\textbf{Student:} An inversion-symmetric chain, Kramers-degenerate bands, a closed cycle. Inversion forbids a preferred direction, so why should anything move?

\textbf{Lecturer:} Inversion sends a packet at $k$ to one at $-k$ and reverses its shift. It does not make either shift vanish. First, conventions. The chain has lattice constant $a$ and the position operator is diagonal in cells, $x=na$. The Bloch Hamiltonian $H(k,t)$ is periodic in $k$, smooth in $k$ and in $t/T$, and returns after a time $T$. A multiplet of $N$ bands with common energy $E(k,t)$ stays separated by a gap from all other bands. Its orthonormal states are the columns of $U(k,t)$, periodic in $k$ and equal at $t=0$ and $t=T$. Define
\begin{equation}
A_\mu=iU^\dagger\partial_\mu U,\qquad \partial_tW_t=iA_tW_t,\quad W_0=1,\quad W=W_T .
\end{equation}
So $W(k)=P\exp(i\oint A_t\,dt)$, with later times to the left. The packet starts as $Uc$ with $\int dk\,c^\dagger c=1$, over one Brillouin zone. The drive starts and stops at zero rate, and $T\to\infty$ for a fixed loop. The claim is
\begin{equation}
\Delta x=\int dk\,c^\dagger Dc+\int dk\,c^\dagger c\int_0^T\frac{\partial_kE}{\hbar}\,dt,\qquad
D=iW^\dagger\partial_kW+W^\dagger A_kW-A_k .
\end{equation}
The first term is the geometric displacement, the second the group-velocity drift.

\section*{First derivation: position at the endpoints}

\textbf{Student:} Then derive it without mentioning a current.

\textbf{Lecturer:} Fine. Write the state as $e^{-i\theta}Ub$ with $\theta(k,t)=\int_0^tE\,dt'/\hbar$. Projecting the Schr\"odinger equation onto the multiplet gives
\begin{equation}
\partial_tb=-U^\dagger(\partial_tU)\,b=iA_tb,\qquad b(t)=W_tc .
\end{equation}
In cell $n$ the amplitude is a Fourier integral of $e^{ikna}$ times the Bloch vector. Multiplying by $na$ and integrating by parts turns $x$ into $i\partial_k$; the boundary terms cancel by periodicity. For a state $Ub$,
\begin{equation}
\langle x\rangle=\int dk\,b^\dagger Xb,\qquad X=i\partial_k+A_k .
\end{equation}
At the end, $b$ is replaced by $e^{-i\theta}Wc$, and the frame is the initial one. Hence
\begin{equation}
\langle x\rangle_T=\int dk\,c^\dagger\left[\partial_k\theta+i\partial_k+iW^\dagger\partial_kW+W^\dagger A_kW\right]c .
\end{equation}
Subtracting $\langle x\rangle_0=\int dk\,c^\dagger(i\partial_k+A_k)c$ leaves the claim, since $\partial_k\theta=\int\partial_kE\,dt/\hbar$.

\textbf{Student:} Your $A_k$ depends on the frame. Why should I believe the shift?

\textbf{Lecturer:} Replace $U$ by $Ug(k)$. Then $c\to g^\dagger c$, $W\to g^\dagger Wg$ and $X\to g^\dagger Xg$ as operators. Because $D=W^\dagger XW-X$, it becomes $g^\dagger Dg$, and $c^\dagger Dc$ is unchanged.

\section*{Second derivation: velocity during the cycle}

\textbf{Student:} You compared two snapshots. I want to see the particle move.

\textbf{Lecturer:} Then integrate the velocity $v=\partial_kH/\hbar$, which follows from $(i/\hbar)[H,x]$ with $x=i\partial_k$. The slow drive adds a component $\phi$ outside the multiplet, so the state is $e^{-i\theta}(Ub+\phi)$. With $Q=1-UU^\dagger$, the Schr\"odinger equation gives to first order in $1/T$
\begin{equation}
(H-E)\phi=i\hbar\,Q(\partial_tU)\,b .
\end{equation}
The zero initial rate removes the free oscillation that could be added to $\phi$. Differentiating $(H-E)U=0$ yields
\begin{equation}
U^\dagger(\partial_kH)U=\partial_kE,\qquad U^\dagger(\partial_kH)Q=-(\partial_kU^\dagger)(H-E)Q .
\end{equation}
The energy denominator therefore cancels in the cross terms:
\begin{equation}
\langle v\rangle=\int dk\left[\frac{\partial_kE}{\hbar}\,b^\dagger b+b^\dagger Fb\right],\quad
F=i\left(\partial_tU^\dagger Q\,\partial_kU-\partial_kU^\dagger Q\,\partial_tU\right).
\end{equation}
Inserting $Q=1-UU^\dagger$ and $U^\dagger\partial_\mu U=-iA_\mu$ gives
\begin{equation}
F=\partial_tA_k-\partial_kA_t-i[A_t,A_k].
\end{equation}

\textbf{Student:} That is a curvature sandwiched between moving spinors. Where is $W$?

\textbf{Lecturer:} Put $b=W_tc$ and consider $M_t=W_t^\dagger A_kW_t+iW_t^\dagger\partial_kW_t$. Its two parts change at the rates
\begin{align}
\partial_t(W_t^\dagger A_kW_t)&=W_t^\dagger\left(\partial_tA_k-i[A_t,A_k]\right)W_t,\\
\partial_t(iW_t^\dagger\partial_kW_t)&=W_t^\dagger A_t\partial_kW_t-W_t^\dagger\partial_k(A_tW_t)=-W_t^\dagger(\partial_kA_t)W_t .
\end{align}
Their sum is $W_t^\dagger FW_t$. Therefore
\begin{equation}
\int_0^TW_t^\dagger FW_t\,dt=M_T-M_0=D ,
\end{equation}
and integrating $\langle v\rangle$ reproduces the claim.

\section*{Order of cycles and the filled multiplet}

\textbf{Student:} Surely two cycles just add their displacements.

\textbf{Lecturer:} Let cycle 1 precede cycle 2, both starting from the same frame. Then $W=W_2W_1$, and $D=W^\dagger XW-X$ gives
\begin{equation}
D_{21}=D_1+W_1^\dagger D_2W_1 .
\end{equation}
The second shift is read by a spinor that the first cycle has rotated. Take a model chain with an even and an odd orbital per cell, Pauli matrices $\tau$ for orbital and $\sigma$ for spin, and an energy scale $\Delta$:
\begin{equation}
H=\Delta\left[\cos(ka)\,\tau_z+\sin(ka)\,\tau_x\,\mathbf m(t)\cdot\boldsymbol\sigma\right],\qquad |\mathbf m|=1 .
\end{equation}
The second term is the spin-orbit hopping. At each frozen $t$, inversion $P=\tau_z$ and time reversal $\mathcal T=i\sigma_yK$, with $K$ complex conjugation, both hold. The bands are flat at $\pm\Delta$, so the drift vanishes. For the lower doublet take
\begin{equation}
U=e^{ika/2}\begin{pmatrix}-\sin(ka/2)\\ \cos(ka/2)\,\mathbf m\cdot\boldsymbol\sigma\end{pmatrix},\qquad A_k=-\frac a2 .
\end{equation}
Turn $\mathbf m$ once, right-handedly, about a unit vector $\boldsymbol\nu$ perpendicular to it, through an angle $\varphi(t)$. Then $A_t=-\cos^2(ka/2)\,\dot\varphi\,\boldsymbol\nu\cdot\boldsymbol\sigma$, and
\begin{equation}
W_\nu=-e^{-i\eta\,\boldsymbol\nu\cdot\boldsymbol\sigma},\quad \eta=\pi\cos(ka),\qquad D_\nu=-\pi a\sin(ka)\,\boldsymbol\nu\cdot\boldsymbol\sigma .
\end{equation}
Start from $\mathbf m=\hat{\mathbf x}$ and use turns about $z$ and about $y$. The composition rule gives
\begin{align}
D_{z\,\mathrm{first}}&=-\pi a\sin(ka)\left[\sigma_z+\sigma_y\cos2\eta+\sigma_x\sin2\eta\right],\\
D_{y\,\mathrm{first}}&=-\pi a\sin(ka)\left[\sigma_y+\sigma_z\cos2\eta-\sigma_x\sin2\eta\right].
\end{align}

\textbf{Student:} Give me a packet for which the difference matters.

\textbf{Lecturer:} Choose $c=f(k)(1,0)^T$, with $f$ concentrated at $ka=\pi/3$ in the narrow limit, and an assumed lattice constant of 0.5 nm. With the $z$ turn first the shift is −1.36 nm, or −2.72 lattice constants. With the $y$ turn first it is 1.36 nm, or 2.72 lattice constants. Exchanging the cycles reverses the direction. At $-k$ both expressions for $D$ change sign, as inversion demands.

The two orders of the same turns are compared through the shift of a narrow packet, plotted against its centre $ka$ from 0 to $\pi/2$, with the initial spinor held at $(1,0)^T$. With the $z$ turn first the packet always moves towards $-x$ inside this range; with the $y$ turn first it moves towards $+x$ in a window around $ka=\pi/3$, where the two shifts are exactly opposite.

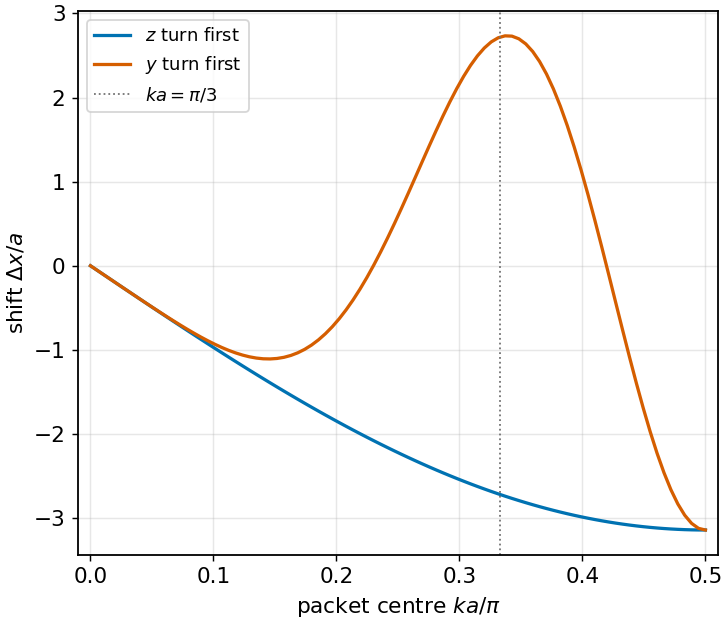

\textbf{Student:} These are not integers. What happened to quantised pumping?

\textbf{Lecturer:} That concerns a filled multiplet. Sum over all its states: each $k$ contributes $\operatorname{tr}D$, the $A_k$ terms cancel in the trace, and the drift integrates to zero because $E$ is periodic in $k$. The number of particles carried towards $+x$ is
\begin{equation}
n=\int_{-\pi/a}^{\pi/a}\frac{dk}{2\pi}\operatorname{tr}D=\frac{i}{2\pi}\int_{-\pi/a}^{\pi/a}dk\,\partial_k\ln\det W=-w ,
\end{equation}
where $w$ is the integer winding number of the phase of $\det W$ across the zone. The minus sign belongs to the convention $W=P\exp(i\oint A_t\,dt)$.

\textbf{Student:} So I fill the Kramers doublet and collect an integer.

\textbf{Lecturer:} You collect zero. The antiunitary $\Theta=P\mathcal T$ commutes with $H(k,t)$ at each $k$ and $t$, and $\Theta^2=-1$. Choose $u_2=\Theta u_1$, with $u_1$ closed in time. Then
\begin{equation}
\langle u_2|\partial_tu_2\rangle=\langle u_1|\partial_tu_1\rangle^*=-\langle u_1|\partial_tu_1\rangle ,
\end{equation}
since normalisation makes this product imaginary. So $\operatorname{tr}A_t=0$, $\det W=1$ and $w=0$. Hence $\operatorname{tr}D=i\partial_k\ln\det W=0$: at each $k$ the geometric displacements of two orthonormal members of the doublet are opposite and sum to zero. A nonzero integer requires a cycle that breaks $\Theta$.

\section*{What each route assumes}

\textbf{Student:} If both routes agree, what did the second one buy?

\textbf{Lecturer:} A different set of premises. Both use the gap, the common energy $E$, the closed cycle, the cell-diagonal position operator and the adiabatic limit.

\begin{itemize}
\item The endpoint route uses the state to zeroth order in $1/T$. It assumes that, once the factor $e^{-i\theta}$ is removed, both the final state and its first $k$-derivative converge to their adiabatic forms. It also needs a packet differentiable in $k$. It needs no energy denominators.
\item The velocity route needs the first-order admixture $\phi$ throughout the cycle, because a velocity of order $1/T$ acts for a time $T$. It assumes a smooth drive with zero initial rate, so that the remaining velocity terms integrate to zero as $T\to\infty$. It needs no $k$-derivative of the packet amplitudes $c$.
\end{itemize}

The first route obtains the displacement from the holonomy; the second resolves it into curvature met along the way.